\section*{Coulomb energy of two spherical Gaussian clouds}

\subsection*{Premises and conventions}

Two charges are each spread over a spherical Gaussian cloud. We derive their electrostatic energy as a function of the distance between the centres, obtain from it the force and the self-energy, and evaluate these for a pair of ions in a model gate oxide. The units are SI, and there are three premises.

\begin{enumerate}
\item \textbf{Medium.} A uniform, isotropic, linear dielectric of relative permittivity $\varepsilon_r$ fills all space, including the region occupied by the clouds. There are no electrodes or interfaces. The Coulomb constant of the medium is
\begin{equation}
k=\frac{1}{4\pi\varepsilon_0\varepsilon_r},
\label{eq:k}
\end{equation}
and vacuum is the case $\varepsilon_r=1$.

\item \textbf{Clouds.} Cloud A has charge $q_A$, centre $\mathbf A$ and exponent $a>0$. Cloud B has charge $q_B$, centre $\mathbf B$ and exponent $b>0$. Their charge densities are $\rho_A(\mathbf r)=q_A\,n_a(\mathbf r-\mathbf A)$ and $\rho_B(\mathbf r)=q_B\,n_b(\mathbf r-\mathbf B)$, where
\begin{equation}
n_p(\mathbf r)=\left(\frac{p}{\pi}\right)^{3/2}e^{-pr^2}
\label{eq:cloud}
\end{equation}
for any exponent $p>0$. The clouds are static and rigid: they keep their shapes when they approach or overlap. We write $\mathbf R=\mathbf B-\mathbf A$ and $R=|\mathbf R|$.

\item \textbf{Energy.} The energy is the classical Coulomb energy of the total free charge density $\rho=\rho_A+\rho_B$,
\begin{equation}
W=\frac{k}{2}\iint\frac{\rho(\mathbf r)\,\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
\label{eq:W}
\end{equation}
The factor $1/2$ compensates for counting each pair of charge elements twice. The zero of energy is the state in which all charge is dispersed to infinite dilution.
\end{enumerate}

The Gaussian integral $\int_{-\infty}^{\infty}e^{-pt^2}dt=\sqrt{\pi/p}$, applied to each Cartesian coordinate, gives for any centre $\mathbf c$
\begin{equation}
\int e^{-p|\mathbf r-\mathbf c|^2}\,d^3r=\left(\frac{\pi}{p}\right)^{3/2}.
\label{eq:gauss}
\end{equation}
Hence $n_p$ integrates to one, and we call it a unit cloud. Differentiating Eq.~\eqref{eq:gauss} with respect to $p$ at $\mathbf c=0$ brings down a factor $-r^2$ on the left and a factor $-3/(2p)$ on the right. The root-mean-square (rms) radius $s_p$ of the cloud therefore obeys
\begin{equation}
s_p^2=\int r^2\,n_p(\mathbf r)\,d^3r=\frac{3}{2p}.
\label{eq:rms}
\end{equation}
An exponent has the dimension of an inverse area, and a larger exponent means a more compact cloud.

\subsection*{Step 1: separate interaction and self-energy}

Inserting $\rho=\rho_A+\rho_B$ into Eq.~\eqref{eq:W} produces four terms. One contains $\rho_A$ twice and one contains $\rho_B$ twice; these are the self-energies $W_A$ and $W_B$. The two cross terms turn into each other when $\mathbf r$ and $\mathbf r'$ are exchanged, so they are equal and their sum cancels the factor $1/2$. Thus
\begin{equation}
W=W_A+W_B+U,\qquad U=k\,q_Aq_B\,J_{ab},
\label{eq:split}
\end{equation}
where $U$ is the interaction energy and
\begin{equation}
J_{ab}=\iint\frac{n_a(\mathbf r-\mathbf A)\,n_b(\mathbf r'-\mathbf B)}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
\label{eq:J}
\end{equation}
The quantity $J_{ab}$ is an inverse length; it takes the place of the $1/R$ of two point charges. Its integrand is nonnegative, so Tonelli's theorem allows the six integrations to be done in any order.

\subsection*{Step 2: merge the two clouds into one}

Measure each position from the centre of its own cloud, $\mathbf u=\mathbf r-\mathbf A$ and $\mathbf v=\mathbf r'-\mathbf B$. Then $\mathbf r-\mathbf r'=\mathbf u-\mathbf v-\mathbf R$. At fixed $\mathbf u$, replace $\mathbf v$ by $\mathbf w=\mathbf u-\mathbf v$, a change of variable whose Jacobian has magnitude one. The denominator no longer contains $\mathbf u$, and
\begin{equation}
J_{ab}=\int\frac{P(\mathbf w)}{|\mathbf w-\mathbf R|}\,d^3w,\qquad
P(\mathbf w)=\int n_a(\mathbf u)\,n_b(\mathbf u-\mathbf w)\,d^3u.
\label{eq:P}
\end{equation}
To evaluate $P$, expand the combined exponent and complete the square in $\mathbf u$:
\begin{equation}
\begin{aligned}
au^2+b|\mathbf u-\mathbf w|^2
&=(a+b)u^2-2b\,\mathbf u\cdot\mathbf w+bw^2\\
&=(a+b)\left|\mathbf u-\frac{b\,\mathbf w}{a+b}\right|^2+\left(b-\frac{b^2}{a+b}\right)w^2.
\end{aligned}
\label{eq:square}
\end{equation}
The coefficient of $w^2$ in the last line defines the reduced exponent
\begin{equation}
g=\frac{ab}{a+b},\qquad\text{or}\qquad\frac1g=\frac1a+\frac1b.
\label{eq:g}
\end{equation}
The integral over $\mathbf u$ is now Eq.~\eqref{eq:gauss} with $p=a+b$. Collecting the prefactors gives
\begin{equation}
P(\mathbf w)=\left(\frac{ab}{\pi^2}\right)^{3/2}\left(\frac{\pi}{a+b}\right)^{3/2}e^{-gw^2}=n_g(\mathbf w).
\label{eq:conv}
\end{equation}
So $P$ is itself a unit cloud. By Eqs.~\eqref{eq:rms} and \eqref{eq:g}, its rms radius satisfies $s_g^2=s_a^2+s_b^2$. Equation~\eqref{eq:P} now says that the two clouds interact as a point charge does with a single, wider cloud of exponent $g$ whose centre lies a distance $R$ away.

\subsection*{Step 3: integrate over directions}

Take $R>0$ and use spherical coordinates for $\mathbf w$, with the polar axis along $\mathbf R$. Let $\mu$ be the cosine of the polar angle. The density $n_g$ is the same in all directions, so the angular integral acts on the denominator:
\begin{equation}
\begin{aligned}
\int\frac{d\Omega}{|\mathbf w-\mathbf R|}
&=2\pi\int_{-1}^{1}\frac{d\mu}{\sqrt{w^2+R^2-2wR\mu}}\\
&=\frac{2\pi}{wR}\bigl[(w+R)-|w-R|\bigr]=\frac{4\pi}{\max(w,R)}.
\end{aligned}
\label{eq:angle}
\end{equation}
The second line uses the antiderivative $-\sqrt{w^2+R^2-2wR\mu}/(wR)$. The square bracket equals $2w$ for $w<R$ and $2R$ for $w>R$. A shell with $w<R$ thus acts as if its charge sat at the centre, while a shell with $w>R$ contributes an amount independent of $R$. Splitting the radial integral at $w=R$ yields
\begin{equation}
J_{ab}(R)=\frac{Q(R)}{R}+4\pi\int_R^\infty w\,n_g(w)\,dw,\qquad
Q(R)=4\pi\int_0^R w^2\,n_g(w)\,dw.
\label{eq:shells}
\end{equation}
Here $Q(R)$ is the fraction of the merged cloud that lies within radius $R$. Since $n_g$ is positive and integrates to one, $0<Q<1$ for every finite $R>0$.

\subsection*{Step 4: integrate over the radius}

Define the scaled distance $x$ and the error function by
\begin{equation}
x=\sqrt g\,R,\qquad
\operatorname{erf}x=\frac{2}{\sqrt\pi}\int_0^x e^{-t^2}\,dt.
\label{eq:erf}
\end{equation}
By the Gaussian integral, $\operatorname{erf}x$ tends to one as $x\to\infty$. In $Q$, substitute $t=\sqrt g\,w$ and integrate by parts, using the antiderivative $-e^{-t^2}/2$ of $te^{-t^2}$:
\begin{equation}
Q=\frac{4}{\sqrt\pi}\int_0^x t^2e^{-t^2}\,dt
=\operatorname{erf}x-\frac{2x}{\sqrt\pi}\,e^{-x^2}.
\label{eq:Q}
\end{equation}
The same antiderivative gives the contribution of the outer shells:
\begin{equation}
4\pi\int_R^\infty w\,n_g(w)\,dw
=4\pi\left(\frac g\pi\right)^{3/2}\frac{e^{-gR^2}}{2g}
=2\sqrt{\frac g\pi}\;e^{-x^2}.
\label{eq:outer}
\end{equation}
Because $x/R=\sqrt g$, the second term of $Q/R$ is $-2\sqrt{g/\pi}\,e^{-x^2}$, which cancels Eq.~\eqref{eq:outer}. What remains is the result:
\begin{equation}
\boxed{\;J_{ab}(R)=\frac{\operatorname{erf}(\sqrt g\,R)}{R},\qquad
U(R)=\frac{q_Aq_B}{4\pi\varepsilon_0\varepsilon_r}\,\frac{\operatorname{erf}(\sqrt g\,R)}{R}.\;}
\label{eq:result}
\end{equation}
It holds for static, rigid, spherical Gaussian clouds in a uniform linear dielectric, for any positive exponents and any $R>0$, whatever the overlap. The two widths enter through the single combination $g=ab/(a+b)$.

\subsection*{Coincident and distant centres}

At $R=0$ the denominator in Eq.~\eqref{eq:P} is $w$, and the whole integral is Eq.~\eqref{eq:outer} with lower limit zero:
\begin{equation}
J_{ab}(0)=2\sqrt{\frac g\pi}.
\label{eq:zero}
\end{equation}
To see how this value is approached, expand the exponential in Eq.~\eqref{eq:erf} in its power series, integrate term by term and divide by $R$:
\begin{equation}
J_{ab}(R)=2\sqrt{\frac g\pi}\left(1-\frac{gR^2}{3}+\frac{g^2R^4}{10}-\cdots\right).
\label{eq:series}
\end{equation}
The interaction energy is therefore finite and continuous at $R=0$, and its slope there is zero.

For large separations, compare $U$ with the point-charge energy $U_{\mathrm{pt}}=kq_Aq_B/R$. With $\operatorname{erfc}x=1-\operatorname{erf}x$, the fractional reduction caused by smearing is
\begin{equation}
1-\frac{U}{U_{\mathrm{pt}}}=\operatorname{erfc}x
=\frac{2}{\sqrt\pi}\int_x^\infty e^{-t^2}\,dt
<\frac{2}{\sqrt\pi}\int_x^\infty\frac tx\,e^{-t^2}\,dt
=\frac{e^{-x^2}}{x\sqrt\pi}.
\label{eq:bound}
\end{equation}
The inequality follows from $t/x>1$ inside the range of integration. The reduction is positive, so smearing weakens the interaction at every distance. The bound tends to zero as $x\to\infty$, so Coulomb's law is recovered when the clouds move apart at fixed widths, and also when both shrink at fixed distance.

\subsection*{The force}

Let $F=-dU/dR$ be the force on cloud B along $\mathbf R$, so that a positive value means repulsion. Differentiating Eq.~\eqref{eq:result} and comparing with Eq.~\eqref{eq:Q} gives
\begin{equation}
F=\frac{kq_Aq_B}{R^2}\left(\operatorname{erf}x-\frac{2x}{\sqrt\pi}\,e^{-x^2}\right)
=\frac{kq_Aq_B}{R^2}\,Q(R).
\label{eq:force}
\end{equation}
The force is the point-charge force multiplied by the enclosed fraction $Q$. Its fractional reduction, $1-Q=\operatorname{erfc}x+2xe^{-x^2}/\sqrt\pi$, exceeds that of the energy at every $R>0$.

Since $Q$ is positive, $J_{ab}$ decreases strictly with $R$. Opposite charges therefore attract at every nonzero separation, and their energy is lowest at $R=0$. The three premises yield no equilibrium at a nonzero distance, so a contact distance has to be supplied as a further assumption.

\subsection*{Self-energy and total energy}

The self-energy $W_A$ is Eq.~\eqref{eq:W} with $\rho_A$ in both places. Its double integral is Eq.~\eqref{eq:J} for two clouds with the same exponent and the same centre, and the factor $1/2$ stays. Setting $b=a$ gives $g=a/2$, and Eq.~\eqref{eq:zero} then gives
\begin{equation}
W_A=\frac{kq_A^2}{2}\,J_{aa}(0)
=kq_A^2\sqrt{\frac{a}{2\pi}}
=\frac{kq_A^2}{s_a}\sqrt{\frac{3}{4\pi}}.
\label{eq:self}
\end{equation}
The last form uses Eq.~\eqref{eq:rms}. The same expression with $q_B$ and $b$ gives $W_B$. A self-energy is inversely proportional to the rms radius and diverges as the cloud shrinks to a point. It does not depend on $R$, so it contributes neither to the force nor to the work needed to separate the clouds.

For a neutral pair, $q_A=-q_B=q$, Eq.~\eqref{eq:split} becomes
\begin{equation}
W(R)=kq^2\left[\sqrt{\frac{a}{2\pi}}+\sqrt{\frac{b}{2\pi}}-J_{ab}(R)\right].
\label{eq:total}
\end{equation}
This total cannot be negative. Applying the inequality between the arithmetic and geometric means first to $\sqrt a+\sqrt b$ and then to $a+b$ gives
\begin{equation}
\sqrt{\frac{a}{2\pi}}+\sqrt{\frac{b}{2\pi}}
\;\ge\;\sqrt{\frac2\pi}\,(ab)^{1/4}
\;\ge\;2\sqrt{\frac g\pi}
\;\ge\;J_{ab}(R).
\label{eq:positive}
\end{equation}
All three relations are equalities when $a=b$ and $R=0$. In that case the two densities cancel at every point and $W=0$, as Eq.~\eqref{eq:W} requires.

\subsection*{Illustration: Na$^+$ and Cl$^-$ at contact in a model gate oxide}

Represent a sodium ion by cloud A with $q_A=+e$ and a chloride ion by cloud B with $q_B=-e$, where $e$ is the elementary charge. Each cloud carries the net charge of its ion. We assume rms radii $s_a=0.10$~nm and $s_b=0.18$~nm, and a uniform model oxide with an assumed relative permittivity $\varepsilon_r=4$. We also assume that contact means a separation equal to the sum of the rms radii, $R_c=s_a+s_b=0.280$~nm. The values below rest on these assumptions and belong to the model.

Equation~\eqref{eq:k} gives $ke^2=0.360$~eV\,nm. From Eq.~\eqref{eq:rms}, the exponents are $a=150$~nm$^{-2}$ and $b=46.3$~nm$^{-2}$, and Eq.~\eqref{eq:g} gives $g=35.4$~nm$^{-2}$. The scaled contact distance is $x_c=\sqrt g\,R_c=1.665$, for which $\operatorname{erf}x_c=0.9815$. By Eq.~\eqref{eq:result}, the interaction energy at contact is
\begin{equation}
U(R_c)=-\frac{ke^2}{R_c}\operatorname{erf}x_c=-1.262\ \text{eV}.
\label{eq:number}
\end{equation}
The table lists $U$, the point-charge energy and the force of Eq.~\eqref{eq:force} at contact and at three other separations. The first row uses Eq.~\eqref{eq:series}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Separation & $R$ (nm) & $U$ (eV) & $U_{\mathrm{pt}}$ (eV) & $F$ (eV/nm)\\
\hline
$0$ & $0$ & $-2.416$ & diverges & $0$\\
$R_c/2$ & $0.140$ & $-1.957$ & $-2.571$ & $-5.35$\\
$R_c$ & $0.280$ & $-1.262$ & $-1.286$ & $-3.97$\\
$3R_c/2$ & $0.420$ & $-0.8568$ & $-0.8571$ & $-2.03$\\
\hline
\end{tabular}
\end{center}

At contact, smearing reduces the magnitude of the interaction energy by 1.85\%, below the bound of 2.12\% from Eq.~\eqref{eq:bound}. It reduces the magnitude of the force by the larger fraction of 13.6\%.

Compared with the point-charge energy $U_{\mathrm{pt}}$, the interaction energy $U$ of the two clouds is nearly the same beyond contact but much weaker in magnitude at strong overlap. The figure shows both against $R$ for $s_a=0.10$~nm, $s_b=0.18$~nm and $\varepsilon_r=4$. As the centres approach, $U_{\mathrm{pt}}$ falls without bound, while $U$ levels off towards the finite value $U(0)=-2.416$~eV.

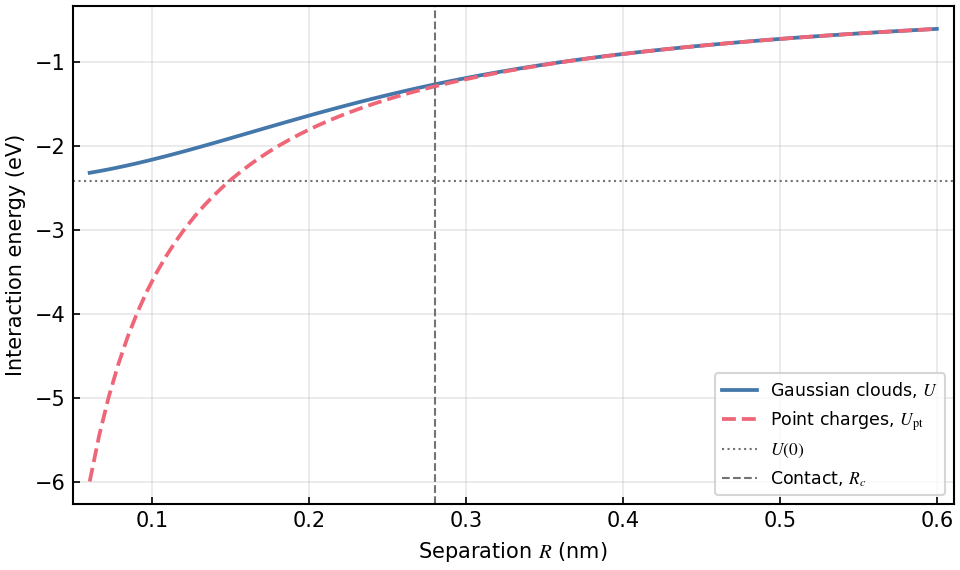

Equation~\eqref{eq:self} gives self-energies of $1.759$~eV for the sodium cloud and $0.977$~eV for the chloride cloud. The total energy of Eq.~\eqref{eq:total} is thus $1.474$~eV at contact and rises to $2.736$~eV at infinite separation. The difference, $-U(R_c)=1.262$~eV, is the electrostatic work needed to pull the model ion pair apart from contact.